\section*{Question (12 marks)}

A fully exposed DNQ--novolac film dissolves in a KOH bath. Its flat surface recedes at the steady speed $v=200\,\mathrm{nm/s}$, and the bath holds free base at the number density $c_b=0.15\,\mathrm{nm^{-3}}$. Find the steady thickness $\delta$ of the neutralised zone between the surface and the untouched film.

The film is a model with three assumed parameters: a density of acid groups $c_a=5\,\mathrm{nm^{-3}}$, a diffusion coefficient of base in neutralised film $D=100000\,\mathrm{nm^2/s}$, and a partition coefficient $K=0.2$. The premises are these.

\begin{itemize}
\item Hydroxide and its potassium counter-ion move together and count as one neutral species, the base. It obeys Fick's law with constant $D$.
\item The acid groups, phenolic and carboxylic counted together, are immobile. Each consumes one base, instantly and irreversibly.
\item The density $c$ counts free base per volume of film. Base already consumed by acid groups is not part of it.
\item The bath is stirred, so that its density is $c_b$ right up to the surface. Local equilibrium holds there, and $K$ is the free-base density just inside the neutralised film divided by $c_b$.
\item Neutralisation leaves the film volume unchanged. The film is thicker than the zone, and material that dissolves takes its free base along.
\end{itemize}

\section*{Wrong attempt (7 of 12 marks)}

\textbf{This attempt is wrong, and so is its final answer.}

Let $x$ run from the moving surface into the film, with $x=0$ at the surface and $x=\delta$ at the reaction front. Seen from the surface, the film moves towards the bath at speed $v$. The base flux, positive into the film, is therefore
\begin{equation}
J=-D\frac{dc}{dx}-vc .
\label{flux}
\end{equation}
In the steady state $J$ is the same throughout the neutralised zone, because no reaction takes place there. The film carries $vc_a$ acid groups per area and time to the front, and each needs one base. Hence
\begin{equation}
-D\frac{dc}{dx}-vc=vc_a .
\label{balance}
\end{equation}
The base density at the surface is that of the bath,
\begin{equation}
c(0)=c_b ,
\label{slip}
\end{equation}
and it is zero at the front, where the reaction is instantaneous. Separating the variables in (\ref{balance}) and integrating from the surface to the front gives
\begin{equation}
\delta_w=\frac{D}{v}\int_0^{c_b}\frac{dc}{c+c_a}
=\frac{D}{v}\ln\left(1+\frac{c_b}{c_a}\right).
\label{wrong}
\end{equation}
With the data of the question, $\delta_w=14.8\,\mathrm{nm}$.

\section*{The symptom}

The answer breaks an upper bound that follows from the attempt's own balance together with the definition of $K$. Equation (\ref{balance}) can be read as a statement about the slope of the profile:
\begin{equation}
-\frac{dc}{dx}=\frac{v}{D}\,(c_a+c)\ \geq\ \frac{vc_a}{D}.
\label{slope}
\end{equation}
By the definition of $K$, the profile inside the film starts at $Kc_b$. Since it falls at least as steeply as (\ref{slope}) demands, it reaches zero no deeper than
\begin{equation}
\delta_{\max}=\frac{D}{v}\,\frac{Kc_b}{c_a}=3\,\mathrm{nm}.
\label{bound}
\end{equation}
The attempt's $14.8\,\mathrm{nm}$ lies above this bound.

A second sign needs no numbers. The bound is proportional to $K$, so a film that admits less base must have a zone that shrinks towards zero thickness as $K\to0$ at fixed $v$. Equation (\ref{wrong}) does not contain $K$ and gives the same thickness for every value of $K$, with the other data fixed.

\section*{The faulty line}

The fault is equation (\ref{slip}). The function $c(x)$ in (\ref{flux}) is a density inside the film, and its boundary value belongs to the film side of the surface. The number $c_b$ belongs to the bath side. Local equilibrium makes the chemical potential of the base equal on the two sides; it makes the densities equal if $K=1$, and otherwise the density jumps at the surface. The correct line is
\begin{equation}
c(0)=c_0=Kc_b .
\label{surface}
\end{equation}

The flux law, the balance at the front and the integration in the attempt are sound and keep their marks. The surface condition and the numerical answer lose theirs.

\section*{Mended derivation}

\textbf{Flux in the moving frame (2 marks).} Relative to the film material, base diffuses with the flux $-D\,dc/dx$. The material itself moves with velocity $-v$ relative to the surface and adds $-vc$. The sum is (\ref{flux}). No acid groups are left to react in $0<x<\delta$, so the steady state requires $dJ/dx=0$, or
\begin{equation}
D\frac{d^2c}{dx^2}+v\frac{dc}{dx}=0 .
\label{ode}
\end{equation}
Its general solution is
\begin{equation}
c(x)=A+B\,e^{-vx/D}.
\label{general}
\end{equation}
Inserted in (\ref{flux}), the exponential part contributes $+vBe^{-vx/D}$ by diffusion and $-vBe^{-vx/D}$ by the motion of the film. These cancel, and the flux is
\begin{equation}
J=-vA .
\label{fluxA}
\end{equation}

\textbf{Condition at the front (2 marks).} The front stands still in this frame, while acid groups reach it at the rate $vc_a$ per area. One base is consumed per group, so $J=vc_a$, and (\ref{fluxA}) gives $A=-c_a$. The negative constant is no density by itself; the sum (\ref{general}) stays positive up to the front.

\textbf{Condition at the surface (3 marks).} Equation (\ref{surface}) requires $A+B=Kc_b$, hence $B=Kc_b+c_a$. The profile is
\begin{equation}
c(x)=(Kc_b+c_a)\,e^{-vx/D}-c_a .
\label{profile}
\end{equation}

\textbf{Thickness (3 marks).} Free base and unreacted acid cannot coexist when the reaction is instantaneous, so $c(\delta)=0$. Equation (\ref{profile}) then gives
\begin{equation}
e^{v\delta/D}=\frac{Kc_b+c_a}{c_a},
\end{equation}
and, after taking the logarithm,
\begin{equation}
\delta=\frac{D}{v}\ln\left(1+\frac{Kc_b}{c_a}\right).
\label{right}
\end{equation}

\textbf{Number (2 marks).} The length $D/v$ is $500\,\mathrm{nm}$, and the film-side density is $Kc_b=0.030\,\mathrm{nm^{-3}}$. The thickness is
\begin{equation}
\delta=2.99\,\mathrm{nm}.
\end{equation}
This is a result for the model film, since it rests on the assumed $c_a$, $D$ and $K$.

The surface condition (\ref{surface}) sets the starting value of the profile (\ref{profile}), which is plotted here beside the profile that follows from the wrong condition (\ref{slip}), both for $v=200\,\mathrm{nm/s}$, $c_b=0.15\,\mathrm{nm^{-3}}$, $c_a=5\,\mathrm{nm^{-3}}$ and $D=100000\,\mathrm{nm^2/s}$, with $K=0.2$ in the mended one. The two fall with nearly the same slope, so the wrong profile, which starts too high, reaches zero only at $14.8\,\mathrm{nm}$ instead of $2.99\,\mathrm{nm}$.

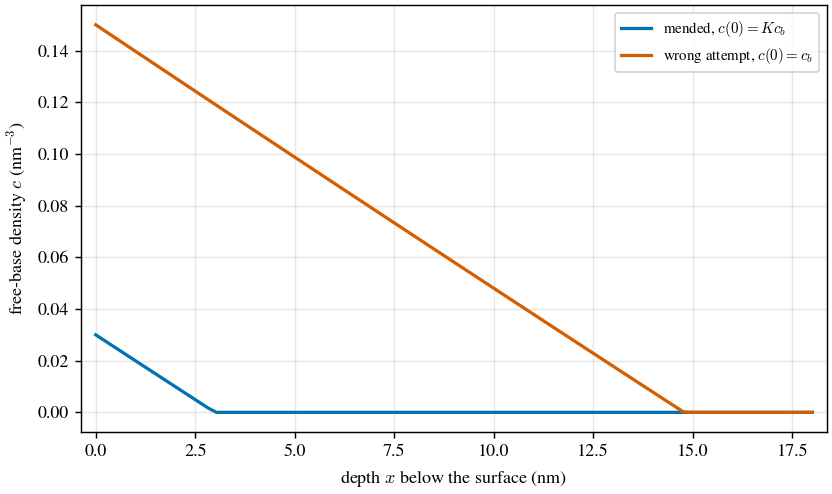

\subsection*{Two checks on the mended answer}

\textbf{Bounds.} Within the zone $c$ lies between zero and $Kc_b$, so the slope (\ref{slope}) lies between $vc_a/D$ and $v(c_a+Kc_b)/D$. The thickness must therefore satisfy
\begin{equation}
\frac{D}{v}\,\frac{Kc_b}{c_a+Kc_b}\ <\ \delta\ <\ \frac{D}{v}\,\frac{Kc_b}{c_a}.
\end{equation}
In nanometres the chain reads $2.982<2.991<3.000$, and the answer passes.

\textbf{Base account.} Differentiating (\ref{profile}) at the surface gives the diffusive supply
\begin{equation}
-D\left.\frac{dc}{dx}\right|_{x=0}=vc_a+vKc_b .
\end{equation}
The first term neutralises the acid groups that arrive at the front. The second replaces the free base that leaves with the dissolving film. Supply and use agree.

\section*{Size of the error}

Dividing (\ref{wrong}) by (\ref{right}) removes $D$ and $v$:
\begin{equation}
\frac{\delta_w}{\delta}=\frac{\ln(1+c_b/c_a)}{\ln(1+Kc_b/c_a)} .
\label{ratio}
\end{equation}
For the film in question the ratio is $4.94$. The wrong thickness exceeds the right one by
\begin{equation}
\delta_w-\delta=\frac{D}{v}\ln\left(\frac{c_a+c_b}{c_a+Kc_b}\right)=11.8\,\mathrm{nm}.
\end{equation}
At fixed densities and fixed $D$, this difference falls as $1/v$ for a faster film, while the ratio stays the same. Speed does not cure the slip.

The ratio has simple limits. Put $b=c_b/c_a$. The function $f(K)=\ln(1+Kb)$ increases with $K$, is strictly concave and vanishes at $K=0$. For $0<K<1$ it follows that $Kf(1)<f(K)<f(1)$, and therefore
\begin{equation}
1<\frac{\delta_w}{\delta}<\frac{1}{K}.
\end{equation}
As $b\to0$ both logarithms become proportional to their small arguments, and the ratio tends to $1/K$. Here $b=0.0300$ and $1/K=5$, so the error is close to its upper limit. For $K>1$ the inequalities reverse, and the slip makes the zone too thin.

The table repeats the calculation for other assumed values of $K$, with all other data unchanged.

\begin{center}
\begin{tabular}{ccc}
\hline
$K$ & $\delta$ in nm & $\delta_w/\delta$ \\
\hline
0.1 & 1.50 & 9.87 \\
0.5 & 7.44 & 1.99 \\
1 & 14.8 & 1 \\
2 & 29.1 & 0.507 \\
\hline
\end{tabular}
\end{center}

The same factor enters two related quantities. A layer of film stays neutralised for the time
\begin{equation}
\tau=\frac{\delta}{v}=\frac{D}{v^2}\ln\left(1+\frac{Kc_b}{c_a}\right)
\end{equation}
before it dissolves. Here $\tau=0.0150\,\mathrm{s}$, whereas the wrong thickness gives $0.0739\,\mathrm{s}$.

If $\delta$ is known and $D$ is sought, the slip acts in the opposite direction. Solving (\ref{wrong}) for the diffusion coefficient with the true $\delta$ inserted gives
\begin{equation}
D_w=\frac{v\delta}{\ln(1+c_b/c_a)}=D\,\frac{\delta}{\delta_w},
\end{equation}
which is $0.202$ times the diffusion coefficient of the model film.